# Polarisation dependence of dipole X-ray absorption: notes in the margin

**The statement annotated.** For linear polarisation along the unit vector $\mathbf e$, the dipole absorption cross section of a crystal is

$$\sigma(\mathbf e,\omega)=\sum_{ij}e_ie_j\,T_{ij}(\omega),$$

where $T$ is a real symmetric tensor, invariant under the crystal's point group. It holds one independent spectrum for cubic crystals, two if there is one axis of order 3 or more, three for orthorhombic, four for monoclinic and six for triclinic crystals. With one such axis, at angle $\theta$ to $\mathbf e$,

$$\sigma=\sigma_\parallel\cos^2\theta+\sigma_\perp\sin^2\theta ,$$

and the powder spectrum $\tfrac13\mathrm{Tr}\,T$ appears at $\cos^2\theta=\tfrac13$.

## Note 1. What is being assumed

The crystal is non-magnetic and no external field acts apart from the X-rays. The beam is weak, so Fermi's golden rule applies, and the electric dipole approximation is made. The vector $\mathbf e$ is real and is the same inside the crystal as in the incident beam. Each absorbing atom, at site $s$ with position $\mathbf R_s$, has its own filled core shell. Electrons are treated as independent.

Let $|c\rangle$ run over all states of the core shell at site $s$ and $|f\rangle$ over the empty states. The cross section of this site is

$$\sigma_s(\mathbf e)=4\pi^2\alpha\hbar\omega\sum_{c,f}\left|\langle f|\mathbf e\cdot(\mathbf r-\mathbf R_s)|c\rangle\right|^2\delta(E_f-E_c-\hbar\omega),$$

with $\alpha$ the fine-structure constant. The factor $\hbar\omega\,\delta(E)$ has no dimension, so $\sigma_s$ is an area. The operator's origin is put on the absorber. If $\langle f|c\rangle=0$, this shift changes nothing.

The final states are eigenstates of a Hamiltonian $H_s$, which may contain the static potential of the core hole at $s$. Whether a state is empty is taken to depend on its energy alone.

The measured cross section per absorber is the mean over the $M$ absorbers of the primitive cell:

$$\sigma(\mathbf e)=\frac1M\sum_s\sigma_s(\mathbf e).$$

## Note 2. Why the tensor is real and symmetric

Write $d_i=\langle f|r_i-R_{s,i}|c\rangle$. These three numbers may be complex. As $\mathbf e$ is real,

$$|\mathbf e\cdot\mathbf d|^2=\sum_{ij}e_ie_j\,d_i^*d_j .$$

The array $d_i^*d_j$ is Hermitian: its real part is symmetric and its imaginary part antisymmetric. The product $e_ie_j$ is symmetric, so its contraction with the antisymmetric part vanishes. What remains is

$$|\mathbf e\cdot\mathbf d|^2=\sum_{ij}e_ie_j\,\mathrm{Re}(d_i^*d_j).$$

Multiplying by the prefactor and the delta function and summing over $c$ and $f$ gives the site tensor $T_s$. The mean over sites gives $T$.

The tensor is also fixed uniquely by the cross sections. With $\mathbf e$ along a coordinate axis $\hat{\mathbf x}_i$ one reads $T_{ii}$. With $\mathbf e=(\hat{\mathbf x}_i+\hat{\mathbf x}_j)/\sqrt2$ one reads $\tfrac12(T_{ii}+T_{jj})+T_{ij}$, which yields $T_{ij}$. Six directions therefore determine all six components, and two tensors that give the same $\sigma$ for every $\mathbf e$ are equal.

## Note 3. Why the crystal's point group acts on $T$

Let $g$ be a space-group operation, $g\mathbf r=R\mathbf r+\mathbf t$, with $R$ an orthogonal matrix. It carries site $s$ to site $s'$, with $\mathbf R_{s'}=R\mathbf R_s+\mathbf t$. Its unitary operator $U$ acts on functions by $(U\psi)(\mathbf r)=\psi(g^{-1}\mathbf r)$, with the matching rotation of the spin. Hence

$$U^{-1}(\mathbf r-\mathbf R_{s'})U=R\mathbf r+\mathbf t-R\mathbf R_s-\mathbf t=R(\mathbf r-\mathbf R_s).$$

Symmetry of the crystal means $UH_sU^{-1}=H_{s'}$. So $U$ carries the final states for site $s$ to final states for site $s'$ at the same energy, and likewise the core shell. Within a degenerate level the images may be mixtures of the states first chosen, but the sum of squared matrix elements over a complete level does not depend on the basis. We may thus use the images as the basis for $s'$:

$$\langle Uf|R\mathbf e\cdot(\mathbf r-\mathbf R_{s'})|Uc\rangle=\langle f|R\mathbf e\cdot R(\mathbf r-\mathbf R_s)|c\rangle=\langle f|\mathbf e\cdot(\mathbf r-\mathbf R_s)|c\rangle .$$

The last step holds because $R$ preserves scalar products. Therefore $\sigma_{s'}(R\mathbf e)=\sigma_s(\mathbf e)$, which by the uniqueness shown in Note 2 means

$$T_{s'}=R\,T_s\,R^{\mathsf T}.$$

Three consequences follow.

- For a pure translation $R=1$, so translated sites have equal tensors. This justifies the mean over one cell.
- For any $g$, the sites of the cell are permuted, up to translations. The mean is unchanged, so $T=RTR^{\mathsf T}$ for each $R$ in the point group of the crystal. A single $T_s$ need obey this just for the operations that keep site $s$ in place.
- For inversion, $R=-1$ and the condition reads $T=T$. A rotoinversion $-R$ restricts $T$ exactly as the rotation $R$ does, and a mirror plane acts as a twofold axis along its normal.

## Note 4. Why order 3 is the threshold

Put the polar axis $z$ along the symmetry axis and write $\mathbf e=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$. Multiplying out gives

$$\begin{aligned}\sigma={}&T_{zz}\cos^2\theta+\tfrac12(T_{xx}+T_{yy})\sin^2\theta\\&+\sin2\theta\,(T_{xz}\cos\varphi+T_{yz}\sin\varphi)\\&+\sin^2\theta\left[\tfrac12(T_{xx}-T_{yy})\cos2\varphi+T_{xy}\sin2\varphi\right].\end{aligned}$$

The azimuth enters through the harmonics $m=0$, $1$ and $2$, and no higher one, because $\sigma$ is quadratic in $\mathbf e$.

An axis of order $n$ makes $\sigma$ unchanged under $\varphi\to\varphi+2\pi/n$. Then $\sigma$ equals its mean over the $n$ rotated directions, and each harmonic is multiplied by

$$\frac1n\sum_{k=0}^{n-1}e^{2\pi imk/n}=\begin{cases}1,&n\text{ divides }m,\\0,&\text{otherwise.}\end{cases}$$

For $n=2$ the harmonic $m=2$ survives. For $n\ge3$ neither $m=1$ nor $m=2$ does, so

$$T_{xz}=T_{yz}=T_{xy}=0,\qquad T_{xx}=T_{yy}.$$

With $\sigma_\parallel=T_{zz}$ and $\sigma_\perp=T_{xx}$ the uniaxial law follows. No mirror plane or second axis was needed. By Note 3 the same holds for rotoinversion axes whose rotation is by $2\pi/3$, $2\pi/4$ or $2\pi/6$. This covers all trigonal, tetragonal and hexagonal point groups.

The angle $\theta$ lies between the axis and $\mathbf e$, not between the axis and the beam. If the beam runs along the axis, then $\theta=\pi/2$ and $\sigma=\sigma_\perp$ for each azimuth.

## Note 5. Why cubic crystals are isotropic

A cubic point group has threefold axes along different body diagonals. Take two of them, with unit vectors $\mathbf n$ and $\mathbf m$. By Note 4 the tensor has the uniaxial form about each:

$$T=\alpha_1 1+\beta_1\mathbf n\mathbf n^{\mathsf T}=\alpha_2 1+\beta_2\mathbf m\mathbf m^{\mathsf T}.$$

Apply both forms to $\mathbf n\times\mathbf m$, which is not zero and is perpendicular to both axes. This gives $\alpha_1=\alpha_2$, so $\beta_1\mathbf n\mathbf n^{\mathsf T}=\beta_2\mathbf m\mathbf m^{\mathsf T}$. Now apply this to a vector $\mathbf v$ perpendicular to $\mathbf m$ but not to $\mathbf n$. The right side vanishes and the left is $\beta_1(\mathbf n\cdot\mathbf v)\mathbf n$, so $\beta_1=0$. Hence $T=\alpha_1 1$ and $\sigma(\mathbf e)=\alpha_1=\tfrac13\mathrm{Tr}\,T$ for every $\mathbf e$.

## Note 6. Where the numbers 3, 4 and 6 come from

A twofold axis along $z$ maps $(x,y,z)$ to $(-x,-y,z)$. It reverses the signs of $T_{xz}$ and $T_{yz}$, which must therefore vanish, and leaves the other four components free. This is the monoclinic case, with $z$ chosen along the unique axis.

Orthorhombic groups have, after mirrors are replaced by twofold axes, such axes along $x$, $y$ and $z$. All off-diagonal components vanish and three diagonal ones remain. Triclinic groups contain at most the identity and inversion, so all six components remain.

| Crystal system | Components left free | Spectra |
|---|---|---|
| cubic | $T_{xx}=T_{yy}=T_{zz}$ | 1 |
| tetragonal, trigonal, hexagonal | $T_{xx}=T_{yy}$, $T_{zz}$ | 2 |
| orthorhombic | $T_{xx}$, $T_{yy}$, $T_{zz}$ | 3 |
| monoclinic | $T_{xx}$, $T_{yy}$, $T_{zz}$, $T_{xy}$ | 4 |
| triclinic | all | 6 |

**A check by characters.** The mean of $T\to RTR^{\mathsf T}$ over the group projects on the invariant tensors, so their number is the mean of its trace. For a rotation by $\alpha_R$, the six functions of Note 4 comprise two with $m=0$, two with $m=1$ and two with $m=2$. The trace is therefore

$$\chi(\alpha_R)=2+2\cos\alpha_R+2\cos2\alpha_R .$$

It is 6 for the identity and 2 for a half turn. The monoclinic count is $(6+2)/2=4$ and the orthorhombic count is $(6+2+2+2)/4=3$. A fourfold axis has two quarter turns with $\chi=0$, so its count is $(6+0+2+0)/4=2$.

**Why positivity removes none.** Since $\sigma\ge0$, the eigenvalues of $T$ cannot be negative. The unit tensor is invariant under each $R$ and has positive eigenvalues, and so have all invariant tensors close enough to it. The condition bounds the components but does not lower their number.

**Why monoclinic needs four although a symmetric matrix can be diagonalised.** Turn the axes in the $xy$ plane by $\varphi_0$. The new off-diagonal component is

$$T'_{xy}=T_{xy}\cos2\varphi_0-\tfrac12(T_{xx}-T_{yy})\sin2\varphi_0 ,$$

which vanishes, for $T_{xx}\ne T_{yy}$, when

$$\tan2\varphi_0=\frac{2T_{xy}(\omega)}{T_{xx}(\omega)-T_{yy}(\omega)} .$$

No symmetry ties this ratio to a fixed value. If it varies with $\omega$, the principal axes turn with photon energy. The fourth spectrum carries the information contained in $\varphi_0(\omega)$. In orthorhombic crystals the twofold axes hold the principal axes in place at each $\omega$.

## Note 7. Where the magic angle comes from, and where it does not apply

In a powder, let all orientations of the crystallites be equally likely, and let the powder cross section be the mean over them. Turning the crystal under a fixed $\mathbf e$ is equivalent to turning $\mathbf e$ in the frame of the crystal, so the mean is

$$\sigma_{\rm iso}=\sum_{ij}\overline{e_ie_j}\,T_{ij}.$$

The symmetric tensor $\overline{e_ie_j}$ is invariant under all rotations, so by the argument of Note 5 it is a multiple of $\delta_{ij}$. Its trace is $\overline{\mathbf e\cdot\mathbf e}=1$. Hence $\overline{e_ie_j}=\tfrac13\delta_{ij}$ and

$$\sigma_{\rm iso}=\tfrac13\mathrm{Tr}\,T .$$

In the uniaxial case this is $\tfrac13(\sigma_\parallel+2\sigma_\perp)$. Subtraction from the uniaxial law gives

$$\sigma(\theta)-\sigma_{\rm iso}=(\sigma_\parallel-\sigma_\perp)\left(\cos^2\theta-\tfrac13\right).$$

The angular factor vanishes at

$$\theta_m=\arccos\frac1{\sqrt3},$$

which is 54.74°. As $\theta_m$ does not contain $\omega$, the whole spectrum at this angle is the powder spectrum. Where $\sigma_\parallel\ne\sigma_\perp$, no other angle between 0 and $\pi/2$ gives the powder value.

**The error of a small misalignment.** The derivative of $\sigma(\theta)$ is $-(\sigma_\parallel-\sigma_\perp)\sin2\theta$, and $\sin2\theta_m=2\sqrt2/3$. An offset $\delta$ in radians shifts the cross section, to first order, by

$$\delta\sigma=-\frac{2\sqrt2}{3}(\sigma_\parallel-\sigma_\perp)\,\delta .$$

The powder value is thus a crossing point and not an extremum.

**Orthorhombic crystals.** At $\theta=\theta_m$ from $z$ the cross section is

$$\tfrac13T_{zz}+\tfrac23\left(T_{xx}\cos^2\varphi+T_{yy}\sin^2\varphi\right).$$

If $T_{xx}\ne T_{yy}$, this equals $\tfrac13\mathrm{Tr}\,T$ just where $\cos^2\varphi=\tfrac12$. The polarisation must make equal angles with all three axes. For any crystal, the mean of $\sigma$ over three mutually perpendicular polarisations is $\tfrac13\mathrm{Tr}\,T$, because the trace is the same in each orthonormal basis.

**Unpolarised beams.** Let the beam run along the unit vector $\mathbf q$, with equal intensity in two perpendicular polarisations and no phase relation between them. These two and $\mathbf q$ form an orthonormal basis, so

$$\sigma_{\rm unpol}=\tfrac12\left(\mathrm{Tr}\,T-\mathbf q^{\mathsf T}T\mathbf q\right).$$

This equals $\tfrac13\mathrm{Tr}\,T$ when $\mathbf q^{\mathsf T}T\mathbf q=\tfrac13\mathrm{Tr}\,T$. In a uniaxial crystal the condition is met with the beam itself at $\theta_m$ to the axis.

## Note 8. Why rutile is uniaxial although its absorber sites need not be

Rutile TiO$_2$ has the space group $P4_2/mnm$, with point group $D_{4h}$ and its fourfold axis along $c$. By Note 4, its dipole absorption has two spectra, $\sigma_\parallel$ for $\mathbf e\parallel c$ and $\sigma_\perp$ for $\mathbf e\perp c$.

To see how the sites combine, assume a model absorber at the positions $(0,0,0)$ and $(\tfrac12,\tfrac12,\tfrac12)$. In this space group such a site has twofold axes along $[110]$, $[1\bar10]$ and $[001]$. Its tensor is therefore diagonal in these directions, with three components $A$, $B$ and $C$ that symmetry leaves independent. In the axes $x\parallel[100]$, $y\parallel[010]$, $z\parallel[001]$ the first site has

$$T_1=\begin{pmatrix}\tfrac12(A+B)&\tfrac12(A-B)&0\\\tfrac12(A-B)&\tfrac12(A+B)&0\\0&0&C\end{pmatrix}.$$

The $4_2$ screw operation carries the first site to the second and turns the tensor by a quarter turn, which reverses the sign of the off-diagonal component. In the mean of the two tensors it cancels:

$$\sigma_\perp=\tfrac12(A+B),\qquad\sigma_\parallel=C .$$

The difference $A-B$ drops out of $\sigma(\mathbf e)$ for every $\mathbf e$. If $A\ne B$ and $e_xe_y\ne0$, the cross section of one site differs from that of the crystal, and the mean over both sites is needed.

## Note 9. A numerical case: rutile with the beam normal to a $(10\bar1)$ face

**Geometry.** This face contains the lattice directions $[101]$ and $[010]$, which are perpendicular. The vector $[101]$ is $a\hat{\mathbf x}+c\hat{\mathbf z}$, so its angle $\theta_0$ to the $c$ axis obeys

$$\tan\theta_0=\frac ac,\qquad\cos^2\theta_0=\frac{c^2}{a^2+c^2}.$$

At normal incidence $\mathbf e$ lies in the face. If it makes the azimuth $\psi$ with $[101]$, its component along $c$ is $\cos\psi\cos\theta_0$, and

$$\sigma(\psi)=\sigma_\perp+(\sigma_\parallel-\sigma_\perp)\cos^2\theta_0\cos^2\psi .$$

**Can the powder spectrum be read directly?** That requires $\cos^2\theta_0\cos^2\psi=\tfrac13$, which has a solution if $\cos^2\theta_0\ge\tfrac13$, that is, if $a^2\le2c^2$. The compiled lattice constants at 295 K (Burdett 1987) are $a=$ 4.59308 Å and $c=$ 2.95889 Å. They give $\cos^2\theta_0=$ 0.293 and $\theta_0=$ 57.21°. As $a^2>2c^2$, no azimuth on this face gives the powder value where $\sigma_\parallel\ne\sigma_\perp$.

**Recovering it from two readings.** Let $\sigma_{[101]}$ and $\sigma_{[010]}$ be the readings at $\psi=0$ and $\psi=\pi/2$. The second is $\sigma_\perp$. Solving the first for $\sigma_\parallel$ gives

$$\sigma_\parallel=\sigma_{[010]}+\left(1+\frac{a^2}{c^2}\right)\left(\sigma_{[101]}-\sigma_{[010]}\right).$$

Inserting both in $\sigma_{\rm iso}=\tfrac13(\sigma_\parallel+2\sigma_\perp)$ gives

$$\sigma_{\rm iso}=\sigma_{[010]}+w\left(\sigma_{[101]}-\sigma_{[010]}\right),\qquad w=\frac13\left(1+\frac{a^2}{c^2}\right).$$

For rutile $w=$ 1.137. Since $w>1$, the powder value lies outside the interval between two unequal readings, beyond $\sigma_{[101]}$.

**Numbers.** Assume, at one photon energy and in a common arbitrary unit, the model readings $\sigma_{[101]}=$ 1.02 and $\sigma_{[010]}=$ 0.90. Then

- $\sigma_\perp=$ 0.90,
- $\sigma_\parallel=$ 1.309,
- $\sigma_{\rm iso}=$ 1.036.

**The same value by tilting.** Start with $\mathbf e\parallel[101]$ and turn the crystal about $[010]$ so that the $c$ axis approaches $\mathbf e$. A turn by $\theta_0-\theta_m=$ 2.47° brings $\mathbf e$ to the magic angle, where a single reading of this model would be $\sigma_{\rm iso}=$ 1.036.

The plot below shows the model cross section at normal incidence on the $(10\bar1)$ face and, for comparison, on a $(100)$ face, which contains the $c$ axis, with $\sigma_\parallel=$ 1.309 and $\sigma_\perp=$ 0.90 held fixed. The azimuth $\psi$ is counted from $[101]$ on the first face and from $[001]$ on the second. The curve for $(100)$ crosses the powder value at $\psi=\theta_m$, while that for $(10\bar1)$ stays below it at every azimuth.

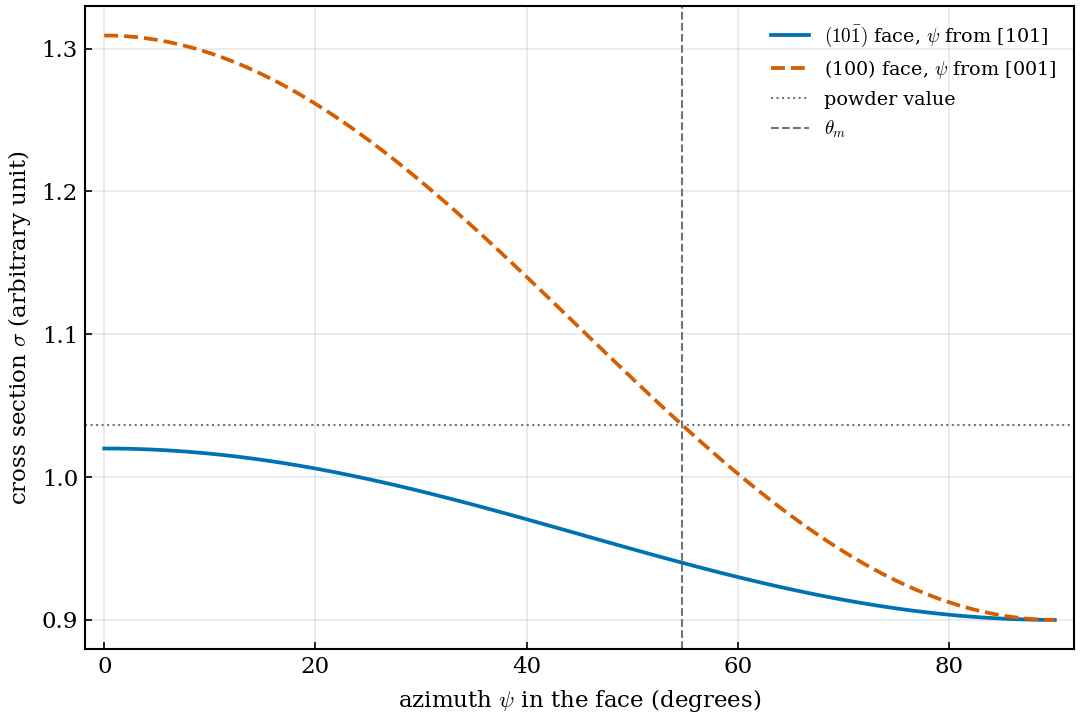

